## Premises

**Student:** Fröhlich's one-step transformation gives a phonon-mediated pair interaction with a pole, and Wegner's flow equation gives one without. How can both follow from one Hamiltonian?

**Lecturer:** We derive both from the same premises and then construct the transformation that connects them. Take a periodic crystal of $N$ cells, one electron band with spin-independent energies $\varepsilon_{-k}=\varepsilon_k$, and one phonon branch with energies $w_{-q}=w_q>0$. Wave vectors are added modulo reciprocal lattice vectors. The electron operators $c_{k\sigma}$ obey the canonical anticommutation rules and commute with the phonon operators, for which $[b_q,b^\dagger_{q'}]=\delta_{qq'}$. The Hamiltonian is $H=H_0+H_1$, with

$$H_0=\sum_{k\sigma}\varepsilon_k\,c^\dagger_{k\sigma}c_{k\sigma}+\sum_q w_q\,b^\dagger_q b_q,$$

$$H_1=\sum_{kq}M_q\,A_{kq}\,(b_q+b^\dagger_{-q}),\qquad A_{kq}=\sum_\sigma c^\dagger_{k+q,\sigma}c_{k\sigma}.$$

The condition $M_{-q}=M_q^*$ makes $H_1$ Hermitian. We expand in powers of $M$ and keep terms through second order. Write

$$d=\varepsilon_{k+q}-\varepsilon_k,\qquad w=w_q,\qquad M=M_q,$$

and suppose that $|d|\neq w$ at every point of the finite grid of wave vectors.

**Student:** Why exclude $|d|=w$?

**Lecturer:** Split the coupling into vertices, $H_1=\sum_a X_a$. An absorption vertex $M_qA_{kq}b_q$ changes the unperturbed energy by $\Delta_a=d-w$, and an emission vertex $M_qA_{kq}b^\dagger_{-q}$ changes it by $\Delta_a=d+w$. In both cases

$$[H_0,X_a]=\Delta_aX_a.\tag{1}$$

Both methods need $\Delta_a\neq0$ to remove $X_a$, as the next steps show. The adjoint of a vertex is another vertex of the sum, with the opposite $\Delta_a$.

## One step

**Lecturer:** Let $S$ be anti-Hermitian and of first order in $M$. The commutator expansion, sorted by order, is

$$e^SHe^{-S}=H_0+\big(H_1+[S,H_0]\big)+\Big([S,H_1]+\tfrac12\big[S,[S,H_0]\big]\Big)+O(M^3).$$

By (1), the first bracket vanishes for

$$S=\sum_a\frac{X_a}{\Delta_a}.$$

This $S$ is anti-Hermitian because taking the adjoint reverses the sign of $\Delta_a$. Inserting $[S,H_0]=-H_1$ into the second bracket leaves

$$H_2^{\rm F}=\tfrac12[S,H_1]=\frac12\sum_{ab}\frac{[X_a,X_b]}{\Delta_a}.$$

The commutator is antisymmetric in $a$ and $b$, so we may replace its coefficient by the antisymmetric part:

$$H_2^{\rm F}=\frac12\sum_{ab}f_{\rm F}(\Delta_a,\Delta_b)\,[X_a,X_b],\qquad f_{\rm F}(x,y)=\frac12\left(\frac1x-\frac1y\right).\tag{2}$$

## The flow

**Student:** Cancelling $H_1$ forced the denominators $\Delta_a$ on you. I see no room for another answer.

**Lecturer:** It fixed the coefficients of the first-order generator, but it put no condition on a second-order one. Use a family of unitary transformations, labelled by a parameter $\ell$ with the dimension of an inverse squared energy:

$$\frac{\mathrm dH(\ell)}{\mathrm d\ell}=[\eta(\ell),H(\ell)],\qquad \eta(\ell)=[H_0,H_1(\ell)],\qquad H(0)=H.$$

Here $H_n(\ell)$ is the part of order $M^n$, and this choice of $\eta$ defines the Wegner flow that we use. As a commutator of Hermitian operators, $\eta$ is anti-Hermitian, so the flow is unitary. Since $\eta$ is of first order, $H_0$ stays fixed, and the next two orders obey

$$\frac{\mathrm dH_1}{\mathrm d\ell}=[\eta,H_0],\qquad \frac{\mathrm dH_2}{\mathrm d\ell}=[\eta,H_1],\qquad H_2(0)=0.$$

Put $H_1(\ell)=\sum_au_a(\ell)X_a$ with $u_a(0)=1$. Equation (1) gives $\eta=\sum_a\Delta_au_aX_a$, and a second use of (1) gives

$$\frac{\mathrm du_a}{\mathrm d\ell}=-\Delta_a^2u_a,\qquad u_a=e^{-\Delta_a^2\ell}.$$

Hence $H_1(\ell)$ vanishes as $\ell\to\infty$. The second-order equation becomes

$$\frac{\mathrm dH_2}{\mathrm d\ell}=\sum_{ab}\Delta_a\,e^{-(\Delta_a^2+\Delta_b^2)\ell}\,[X_a,X_b].$$

Integrating from $0$ to $\infty$ and antisymmetrising as before, we get

$$H_2^{\rm W}=\frac12\sum_{ab}f_{\rm W}(\Delta_a,\Delta_b)\,[X_a,X_b],\qquad f_{\rm W}(x,y)=\frac{x-y}{x^2+y^2}.\tag{3}$$

The operators in (2) and (3) are the same, and the whole difference lies in the weight $f$.

## The two-electron term

**Student:** Those commutators still contain phonon operators. Where is the interaction between electrons?

**Lecturer:** Let $A$ and $B$ be electron bilinears, whose commutator is again a bilinear. If the phonon factors of two vertices commute, then $[X_a,X_b]$ is $[A,B]$ times two phonon operators, which acts on one electron at a time. The remaining case is absorption and emission of the same mode:

$$[A\,b_q,\;B\,b^\dagger_q]=AB+[A,B]\,b^\dagger_qb_q.$$

Take $X_a=M_qA_{kq}b_q$ and $X_b=M_{-q}A_{k',-q}b^\dagger_q$, so that

$$\Delta_a=d-w,\qquad \Delta_b=d'+w,\qquad d'=\varepsilon_{k'-q}-\varepsilon_{k'}.$$

Bring the product $AB$ into normal order with respect to the empty band, using

$$c^\dagger_1c_2\,c^\dagger_3c_4=c^\dagger_1c^\dagger_3c_4c_2+\delta_{23}\,c^\dagger_1c_4.$$

The last term is again a one-electron operator. The two-electron part of $H_2$ is therefore

$$H_{\rm ee}=\sum_{kk'q}\sum_{\sigma\sigma'}V_{kk'q}\;c^\dagger_{k+q,\sigma}c^\dagger_{k'-q,\sigma'}c_{k'\sigma'}c_{k\sigma},\tag{4}$$

where by convention no factor $1/2$ stands before the sum. Each pair of vertices occurs in (2) and (3) in both orders, which cancels their factor $1/2$ and gives the coefficient $|M|^2f(d-w,d'+w)$. The operator in (4) is unchanged by the relabelling $(k,\sigma,q)\leftrightarrow(k',\sigma',-q)$, which exchanges $d$ and $d'$. Averaging over the two labellings yields

$$V_{kk'q}=\frac{|M|^2}{2}\Big[f(d-w,\,d'+w)+f(d'-w,\,d+w)\Big].\tag{5}$$

**Student:** That has two energy transfers, and the pair interaction is supposed to have one.

**Lecturer:** The pair channel consists of the terms with $k'=-k$ and opposite spins. There the symmetry of the band gives $d'=\varepsilon_{-k-q}-\varepsilon_{-k}=d$, so $V=|M|^2f(d-w,d+w)$. The one-step weight gives

$$V_{\rm F}=\frac{|M|^2}{2}\left(\frac1{d-w}-\frac1{d+w}\right)=\frac{|M|^2\,w}{d^2-w^2},\tag{6}$$

and the flow weight gives

$$V_{\rm W}=|M|^2\,\frac{(d-w)-(d+w)}{(d-w)^2+(d+w)^2}=-\frac{|M|^2\,w}{d^2+w^2}.\tag{7}$$

The two spin orders in (4) contribute equally, so the amplitude for scattering the pair $(k\uparrow,-k\downarrow)$ into $(k+q\uparrow,-k-q\downarrow)$ is $2V$.

Call a negative coefficient attractive, and take $M\neq0$. Then $V_{\rm F}$ is attractive for $|d|<w$, repulsive for $|d|>w$, and diverges as $|d|\to w$. By contrast, $V_{\rm W}$ is attractive for every $d$, and its magnitude is at most $|M|^2/w$. Their difference is

$$V_{\rm F}-V_{\rm W}=\frac{2|M|^2\,w\,d^2}{d^4-w^4},$$

so they agree at $d=0$, where both equal $-|M|^2/w$, and nowhere else.

## Where the pole goes

**Student:** As $d\to w$, the absorption vertex decays ever more slowly. Why does your integral over $\ell$ stay finite?

**Lecturer:** In the pair channel it is multiplied by an emission vertex with $\Delta_b=d+w$. Their product decays at the rate

$$(d-w)^2+(d+w)^2=2(d^2+w^2)\geq2w^2,$$

which stays away from zero. At $d=w$ itself, the coefficient (7) remains finite, but the absorption vertex has $u_a=1$ for all $\ell$ and survives in the Hamiltonian. That is why the flow, too, needs the premise $|d|\neq w$ to remove $H_1$.

**Student:** For $|d|>w$ the two results still have opposite signs. Surely they predict different energies.

**Lecturer:** Subtract the weights:

$$f_{\rm W}-f_{\rm F}=(x+y)\,t(x,y),\qquad t(x,y)=\frac{x^2-y^2}{2xy\,(x^2+y^2)}.\tag{8}$$

Equation (1) and the Jacobi identity give

$$\big[H_0,[X_a,X_b]\big]=(\Delta_a+\Delta_b)\,[X_a,X_b].$$

The second-order operator

$$T=-\frac12\sum_{ab}t(\Delta_a,\Delta_b)\,[X_a,X_b]$$

therefore satisfies $[T,H_0]=H_2^{\rm W}-H_2^{\rm F}$. It is anti-Hermitian, because $[X_a,X_b]^\dagger=-[X_a^\dagger,X_b^\dagger]$ and $t(-x,-y)=t(x,y)$. Consequently

$$e^T\,(H_0+H_2^{\rm F})\,e^{-T}=H_0+H_2^{\rm W}+O(M^4).$$

The two Hamiltonians, each with its complete $H_2$, have the same spectrum through second order. Their coefficients differ because they refer to differently transformed electron states. In the pair channel $t(d-w,d+w)=-wd/(d^4-w^4)$, so the pole of (6) reappears in the transformation $T$ that connects them.

**Student:** Then does the flow make every scattering process attractive?

**Lecturer:** No, the sign of (7) belongs to the pair channel. Consider a process that conserves the unperturbed energy, $d+d'=0$. Both weights in (5) then have arguments with $x+y=0$, where (8) vanishes and $f_{\rm W}=f_{\rm F}=1/x$. Either method gives

$$V_{kk'q}=\frac{|M|^2}{2}\left(\frac1{d-w}-\frac1{d+w}\right)=\frac{|M|^2\,w}{d^2-w^2}\qquad(d'=-d),$$

including the pole and the repulsion for $|d|>w$. Scattering in the pair channel changes the unperturbed energy by $2d$, so it conserves that energy just when $d=0$. This is the reason why (6) and (7) meet there.

## A model of the $E_{2g}$ mode of MgB₂

**Student:** How far apart are the two coefficients in numbers?

**Lecturer:** Represent the $E_{2g}$ mode of MgB₂ by a model with one flat branch, of assumed energy $w$ = 70 meV. Let $M_q=g/\sqrt N$, with an assumed coupling $g$ = 50 meV. The compiled lattice constants of the hexagonal cell at 300 K are $a$ = 3.0834 Å and $c$ = 3.5213 Å (Loa 2002). They give the cell volume $\Omega=\tfrac{\sqrt3}{2}a^2c$ = 28.99 Å³.

Multiplying $V$ by the crystal volume defines a coefficient $U=N\Omega V$ that is independent of $N$:

$$U_{\rm F}=\frac{\Omega g^2w}{d^2-w^2},\qquad U_{\rm W}=-\frac{\Omega g^2w}{d^2+w^2},\qquad \frac{U_{\rm F}}{U_{\rm W}}=\frac{w^2+d^2}{w^2-d^2}.$$

Because $w$ and $g$ are assumed, the following second-order coefficients are the model's and are no measured properties of MgB₂.

| $d$ (meV) | $U_{\rm F}$ (eV Å³) | $U_{\rm W}$ (eV Å³) | $U_{\rm F}/U_{\rm W}$ |
|---|---|---|---|
| 0 | −1.04 | −1.04 | 1 |
| 35 | −1.38 | −0.828 | 1.67 |
| 65 | −7.52 | −0.556 | 13.5 |
| 75 | 7.00 | −0.482 | −14.5 |
| 140 | 0.345 | −0.207 | −1.67 |

Between $d$ = 65 meV and $d$ = 75 meV, the one-step coefficient passes through its pole and changes from attraction to repulsion. Over the same interval the flow coefficient stays attractive, and its magnitude falls by 13 percent.

Do the two coefficients differ only near the pole? The plot shows their magnitudes in the pair channel against $d$ on a logarithmic scale, for $w$ = 70 meV and $g$ = 50 meV. They agree only at $d=0$: $U_{\rm F}$ is larger in magnitude everywhere else and diverges at $d=w$, with attraction to the left of the marked line and repulsion to the right, while $U_{\rm W}$ stays attractive and weakens smoothly through it.

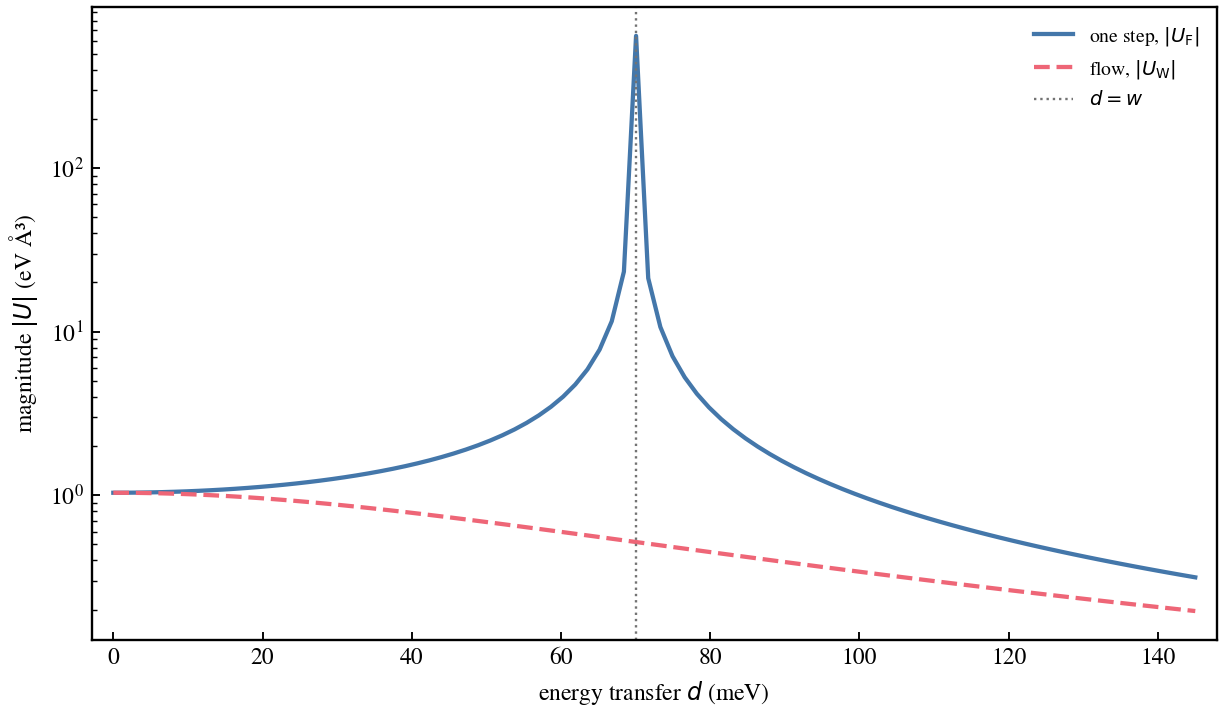

